# Threshold and growth rate of damped parametric resonance

A damped oscillator whose stiffness is modulated near twice its natural frequency becomes unstable when the depth of the modulation exceeds a threshold. This page derives the growth rate and the threshold to leading order in the depth, with a bound on the remainder, and evaluates both for a model piezoelectric resonator.

## Premises and conventions

The displacement $x(t)$ obeys the linear equation

$$\ddot x+2\gamma\dot x+\omega_0^2\,(1+h\cos\Omega t)\,x=0. \tag{1}$$

- The constants are the natural angular frequency $\omega_0>0$, the amplitude damping rate $\gamma>0$, the modulation depth $h\ge 0$ and the pump angular frequency $\Omega$. The quality factor is defined as $Q=\omega_0/(2\gamma)$.
- The detuning $\varepsilon$ refers to the pump: $\Omega=2\omega_0+\varepsilon$.
- Modulation, detuning and damping are all small: $\lambda=\max(h,\,|\varepsilon|/\omega_0,\,\gamma/\omega_0)\ll 1$. The symbol $O(\lambda^n)$ means a quantity bounded by a constant times $\lambda^n$ as $\lambda\to0$.
- The growth rate $s$ is the largest exponential rate, as $t\to\infty$, of the amplitude $(x^2+\dot x^2/\omega_0^2)^{1/2}$ among the solutions of (1). The state of rest is called unstable when $s>0$.
- Vectors carry the Euclidean norm. The norm of a matrix is its largest singular value, and $I$ is the $2\times2$ unit matrix.

## Step 1: Reduction to Mathieu's equation

Put $x=e^{-\gamma t}y$. Then

$$\dot x=e^{-\gamma t}(\dot y-\gamma y),\qquad \ddot x=e^{-\gamma t}(\ddot y-2\gamma\dot y+\gamma^2y).$$

The terms in $\dot y$ cancel in (1), which leaves

$$\ddot y+\left(\omega_0^2-\gamma^2+h\omega_0^2\cos\Omega t\right)y=0.$$

Introduce the phase $\theta=\Omega t/2$, so that one pump period is an interval of length $\pi$, and denote $d/d\theta$ by a prime. Division by $\Omega^2/4$ gives

$$y''+(1-\delta+2q\cos2\theta)\,y=0, \tag{2}$$

$$\delta=1-\frac{4(\omega_0^2-\gamma^2)}{\Omega^2},\qquad q=\frac{2h\omega_0^2}{\Omega^2}. \tag{3}$$

The shift $\theta\to\theta+\pi/2$ turns (2) into Mathieu's equation $y''+(A-2q\cos2\theta)y=0$ with $A=1-\delta$. We keep the unshifted form and write it as

$$y''+y=f(\theta)\,y,\qquad f(\theta)=\delta-2q\cos2\theta .$$

## Step 2: Equations for the two quadratures

For $f=0$ the solutions are combinations of $\cos\theta$ and $\sin\theta$ with constant coefficients. For general $f$, define $a(\theta)$ and $b(\theta)$ by

$$y=a\cos\theta+b\sin\theta,\qquad y'=-a\sin\theta+b\cos\theta. \tag{4}$$

This is a rotation in the plane of $(y,y')$. It is therefore invertible, and $a^2+b^2=y^2+y'^2$.

Differentiate the first relation in (4) and compare it with the second. Then differentiate the second and use $y''+y=fy$. The two results are

$$a'\cos\theta+b'\sin\theta=0,\qquad -a'\sin\theta+b'\cos\theta=fy,$$

with the solution $a'=-fy\sin\theta$ and $b'=fy\cos\theta$. Inserting $y$ from (4) gives a linear system for the column $u=(a,b)^T$:

$$u'=B(\theta)\,u,\qquad B=f(\theta)\begin{pmatrix}-\sin\theta\cos\theta&-\sin^2\theta\\ \cos^2\theta&\sin\theta\cos\theta\end{pmatrix}. \tag{5}$$

No term has been dropped, so (5) is equivalent to (1). The matrix $B$ has period $\pi$ and zero trace. The matrix that multiplies $f$ is the product of the unit column $(-\sin\theta,\cos\theta)^T$ and the unit row $(\cos\theta,\sin\theta)$, so its norm is 1. Hence

$$\|B(\theta)\|\le m,\qquad m=|\delta|+2q .$$

## Step 3: The growth rate from one pump period

Let $U(\theta)$ be the matrix solution of $U'=BU$ with $U(0)=I$, and call $M=U(\pi)$ the monodromy matrix. Because $B$ is periodic, $U(\theta+\pi)$ and $U(\theta)M$ solve the same equation with the same initial value, and so they are equal. Repeating the argument gives Floquet's relation

$$u(\theta+n\pi)=U(\theta)\,M^n\,u(0)$$

for every positive integer $n$. On $0\le\theta\le\pi$ both $U$ and its inverse are bounded, so the eigenvalues of $M$ fix the exponential rate of $u$. If they coincide, $M^n$ can contain an extra factor linear in $n$, which leaves that rate unchanged.

Liouville's formula, $(\det U)'=(\operatorname{tr}B)\det U$, gives $\det M=1$. The eigenvalues can therefore be written as $e^{\pm\pi\mu}$ with $\operatorname{Re}\mu\ge0$, and

$$\operatorname{tr}M=2\cosh\pi\mu. \tag{6}$$

The fastest solution of (5) grows as $e^{\theta\operatorname{Re}\mu}$. Restoring $\theta=\Omega t/2$ and the factor $e^{-\gamma t}$ gives

$$s=-\gamma+\frac{\Omega}{2}\operatorname{Re}\mu. \tag{7}$$

## Step 4: The trace of the monodromy matrix

Integrate $U'=BU$ and substitute the result repeatedly into itself:

$$M=I+\int_0^\pi B(\theta_1)\,d\theta_1+\int_0^\pi\! d\theta_1\int_0^{\theta_1}\! d\theta_2\,B(\theta_1)B(\theta_2)+\cdots$$

The $n$-fold integral extends over a region of volume $\pi^n/n!$, and its integrand has norm at most $m^n$. The series thus converges, and

$$M=I+\pi\bar B+R,\qquad \|R\|\le r=e^{\pi m}-1-\pi m, \tag{8}$$

where $\bar B$ is the average of $B$ over a period.

To find $\bar B$, write $\sin^2\theta=(1-\cos2\theta)/2$, $\cos^2\theta=(1+\cos2\theta)/2$ and $\sin\theta\cos\theta=(\sin2\theta)/2$. The averages needed are

$$\langle f\rangle=\delta,\qquad \langle f\cos2\theta\rangle=-q,\qquad \langle f\sin2\theta\rangle=0 .$$

They give

$$\bar B=\frac12\begin{pmatrix}0&-(\delta+q)\\ \delta-q&0\end{pmatrix},\qquad \det\bar B=\frac{\delta^2-q^2}{4}, \tag{9}$$

and $\|\bar B\|=(|\delta|+q)/2\le m/2$.

Since $\bar B$ has zero trace, $\operatorname{tr}M-2$ has no term of first order. Its second-order term follows from the determinant. Any $2\times2$ matrix satisfies $\det(M-I)=\det M-\operatorname{tr}M+1$, and with $\det M=1$ this becomes

$$\operatorname{tr}M=2-\det(\pi\bar B+R).$$

For $2\times2$ matrices $X$ and $R$,

$$\det(X+R)=\det X+\operatorname{tr}\left[(\operatorname{adj}X)R\right]+\det R,$$

where the adjugate $\operatorname{adj}X$ has the same norm as $X$. The middle term is at most $2\|X\|\,\|R\|$ in magnitude, and the last at most $\|R\|^2$. Take $X=\pi\bar B$ and use (6), (8) and (9), together with $2\cosh\pi\mu-2=4\sinh^2(\pi\mu/2)$:

$$4\sinh^2\frac{\pi\mu}{2}=\frac{\pi^2}{4}\left(q^2-\delta^2\right)+E,\qquad |E|\le\pi m r+r^2. \tag{10}$$

Because $r=O(m^2)$, the remainder $E$ is $O(m^3)$.

The left side of (10) is the power series $\pi^2\mu^2+\pi^4\mu^4/12+\cdots$ in the variable $\mu^2$. Its slope at zero does not vanish, so it can be inverted there. The right side is real and $O(m^2)$. On the branch that tends to zero with $m$, the quantity $\mu^2$ is therefore real, and

$$\mu^2=\frac{q^2-\delta^2}{4}+O(m^3). \tag{11}$$

## Step 5: The growth rate

Insert $\Omega=2\omega_0+\varepsilon$ into (3):

$$q=\frac h2\left(1+\frac{\varepsilon}{2\omega_0}\right)^{-2}=\frac h2+O(\lambda^2),$$

$$\delta=\frac{4\omega_0\varepsilon+\varepsilon^2+4\gamma^2}{\Omega^2}=\frac{\varepsilon}{\omega_0}+O(\lambda^2).$$

Thus $m=O(\lambda)$. Multiplying (11) by $\Omega^2/4=\omega_0^2\,[1+O(\lambda)]$ gives

$$\left(\frac{\Omega\mu}{2}\right)^2=\frac D4+O(\lambda^3\omega_0^2),\qquad D=\left(\frac{h\omega_0}{2}\right)^2-\varepsilon^2. \tag{12}$$

For $D\ge0$, equation (7) now yields the growth rate to leading order:

$$\boxed{\,s=-\gamma+\frac12\sqrt{\left(\frac{h\omega_0}{2}\right)^2-\varepsilon^2}\,} \tag{13}$$

For $D<0$, to the same order, $\mu$ is imaginary and $s=-\gamma$. Both cases are covered by taking the real part of the root in (13).

The error of (13) follows from (12). If $D\ge C\lambda^2\omega_0^2$ for a fixed $C>0$, expanding the root shows that the error is $O(\lambda^2\omega_0)$. For any $D$, including the neighbourhood of $D=0$, it is $O(\lambda^{3/2}\omega_0)$, because $|\operatorname{Re}\sqrt{z_1}-\operatorname{Re}\sqrt{z_2}|\le\sqrt{|z_1-z_2|}$ for real $z_1$ and $z_2$.

## Step 6: The threshold

By (7), and because $\mu^2$ is real, $s>0$ is equivalent to $(\Omega\mu/2)^2>\gamma^2$. With (12) this reads $D>4\gamma^2$ to leading order, or

$$\boxed{\,\varepsilon^2<\left(\frac{h\omega_0}{2}\right)^2-4\gamma^2\,} \tag{14}$$

On the boundary of this region $h$ is of order $\lambda$, so the remainder in (12) shifts the boundary by $O(\lambda^2)$ in $h$. The threshold depth at a given detuning is

$$h_{\rm th}(\varepsilon)=\frac{2}{\omega_0}\sqrt{\varepsilon^2+4\gamma^2}+O(\lambda^2).$$

The leading term is smallest at $\varepsilon=0$. An unstable band of pump frequencies therefore exists when

$$\boxed{\,h>\frac{4\gamma}{\omega_0}=\frac2Q\,} \tag{15}$$

For such a depth, define the half-width of the band as $\varepsilon_c=\sqrt{(h\omega_0/2)^2-4\gamma^2}$. Equation (13) then separates three ranges:

- For $|\varepsilon|<\varepsilon_c$ the amplitude grows, with the largest rate $h\omega_0/4-\gamma$ at $\varepsilon=0$.
- For $\varepsilon_c<|\varepsilon|<h\omega_0/2$ every solution decays, the slowest at a rate below $\gamma$.
- For $|\varepsilon|>h\omega_0/2$ every solution decays at the rate $\gamma$.

## Step 7: Frequency and phase of the growing solution

Let $u(0)$ be an eigenvector of $M$ with eigenvalue $e^{\pi\mu}$. Floquet's relation shows that $e^{-\mu\theta}u(\theta)$ has period $\pi$. Since $\cos\theta$ and $\sin\theta$ change sign over that period, so does $e^{-\mu\theta}y$, and its Fourier series consists of odd harmonics:

$$y=e^{\mu\theta}\sum_{k\ \rm odd}c_k\,e^{ik\theta}.$$

A growing solution, for which $\mu$ is real, thus oscillates with the fundamental frequency $\Omega/2$. Substituting the series into (2) and collecting each harmonic gives

$$\left[(\mu+ik)^2+1-\delta\right]c_k+q\,(c_{k-2}+c_{k+2})=0. \tag{16}$$

For the phase, take $D\ge C\lambda^2\omega_0^2$ as above. The eigenvalues of $\bar B$ are then separated by an amount of order $\lambda$, while $(M-I)/\pi=\bar B+O(\lambda^2)$. The eigenvectors of $M$ and $\bar B$ therefore agree up to $O(\lambda)$. Write the eigenvector as $(\cos\varphi,-\sin\varphi)^T$, so that to leading order

$$x\propto e^{st}\cos\left(\frac{\Omega t}{2}+\varphi\right).$$

By (9), the eigenvalue equations are $2\mu\cos\varphi=(\delta+q)\sin\varphi$ and $2\mu\sin\varphi=(q-\delta)\cos\varphi$. Eliminating $\mu$ gives $\delta=q\cos2\varphi$, and eliminating $\delta$ gives $2\mu=q\sin2\varphi$. In the original variables,

$$\cos2\varphi=\frac{2\varepsilon}{h\omega_0},\qquad s=-\gamma+\frac{h\omega_0}{4}\sin2\varphi,\qquad \sin2\varphi>0 .$$

At zero detuning the growing solution has $\varphi=\pi/4$, modulo $\pi$. Detuning moves the phase away from this value and so lowers the growth rate.

## Numerical illustration: a model GaAs resonator

We model one mode of a GaAs piezoelectric micromechanical resonator as a linear oscillator. An electrode voltage $V$ is assumed to multiply its stiffness by $1+\beta V$ through piezoelectric stress, and to exert no direct force on the mode. A pump voltage $V=V_p\cos\Omega t$ then gives (1) with $h=\beta V_p$.

The assumed parameters are $f_0=\omega_0/2\pi$ = 200 kHz, $Q$ = 5000 and $\beta$ = 0.002 V$^{-1}$. The results below belong to this model and are not measured properties of GaAs.

**Threshold.** The damping rate is $\gamma$ = 125.7 s$^{-1}$. By (15) the lowest threshold depth is 4.00 × 10⁻⁴. It is reached at the pump frequency $2f_0$ = 400 kHz with the voltage amplitude $2/(Q\beta)$ = 0.200 V.

**Above threshold.** Take $V_p$ = 0.5 V, so that $h$ = 0.00100. By (14) the state of rest is unstable for pump frequencies within $\varepsilon_c/2\pi$ = 91.7 Hz of $2f_0$. The root in (13) vanishes at a detuning of $hf_0/2$ = 100 Hz.

The table lists $s$ at four detunings, for each of which $\lambda=h$. The second column uses (13), with the real part of the root. For the third, the system (16) is truncated to $k=\pm1,\pm3$, with $\delta$ and $q$ from (3). Its $4\times4$ determinant is set to zero, and the root $\mu^2$ that vanishes with $q$ and $\delta$ is inserted in (7).

| $\varepsilon/2\pi$ (Hz) | $s$ from (13) (s$^{-1}$) | $s$ from four harmonics (s$^{-1}$) | Behaviour |
|---|---|---|---|
| 0 | 188.50 | 188.50 | fastest growth |
| 80 | 62.83 | 62.80 | slower growth |
| 95 | -27.57 | -27.65 | decay at a rate below $\gamma$ |
| 120 | -125.66 | -125.66 | decay at the rate $\gamma$ |

At zero detuning, inserting the two extreme values of $E$ into (10) and using (7) confines the growth rate of the full equation (1) to the interval from 184.5 to 192.4 s$^{-1}$. Both entries of the first row lie in this interval. At the rate (13), the amplitude of the model resonator grows by a factor $e$ in 5.31 ms, which is about 1100 periods of its oscillation.

The growth rate (13) of Step 5, which is even in $\varepsilon$, is plotted against the magnitude of the detuning for the model resonator with $f_0$ = 200 kHz and $Q$ = 5000. At $V_p$ = 0.5 V the curve crosses zero at $\varepsilon_c/2\pi$ = 91.7 Hz and stays at $-\gamma$ beyond 100 Hz, and the four-harmonic values from the table, shown as points, follow it closely. At the threshold voltage of 0.2 V the curve reaches $s=0$ only at zero detuning, so the unstable band has shrunk to a point.

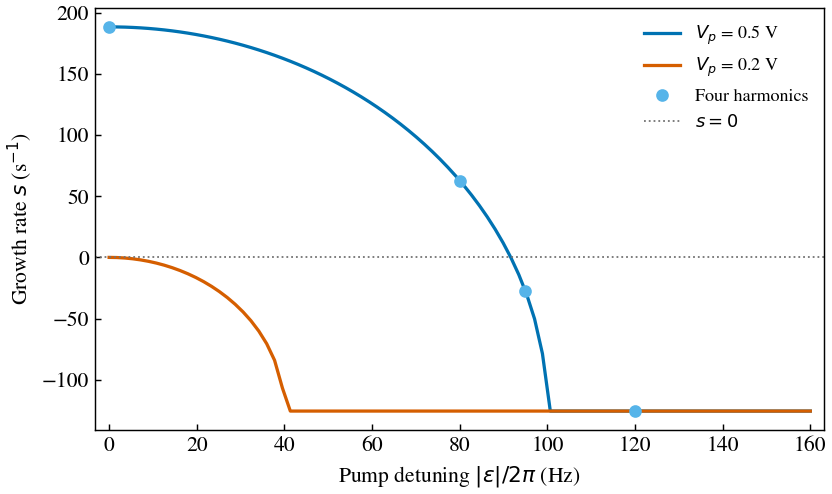

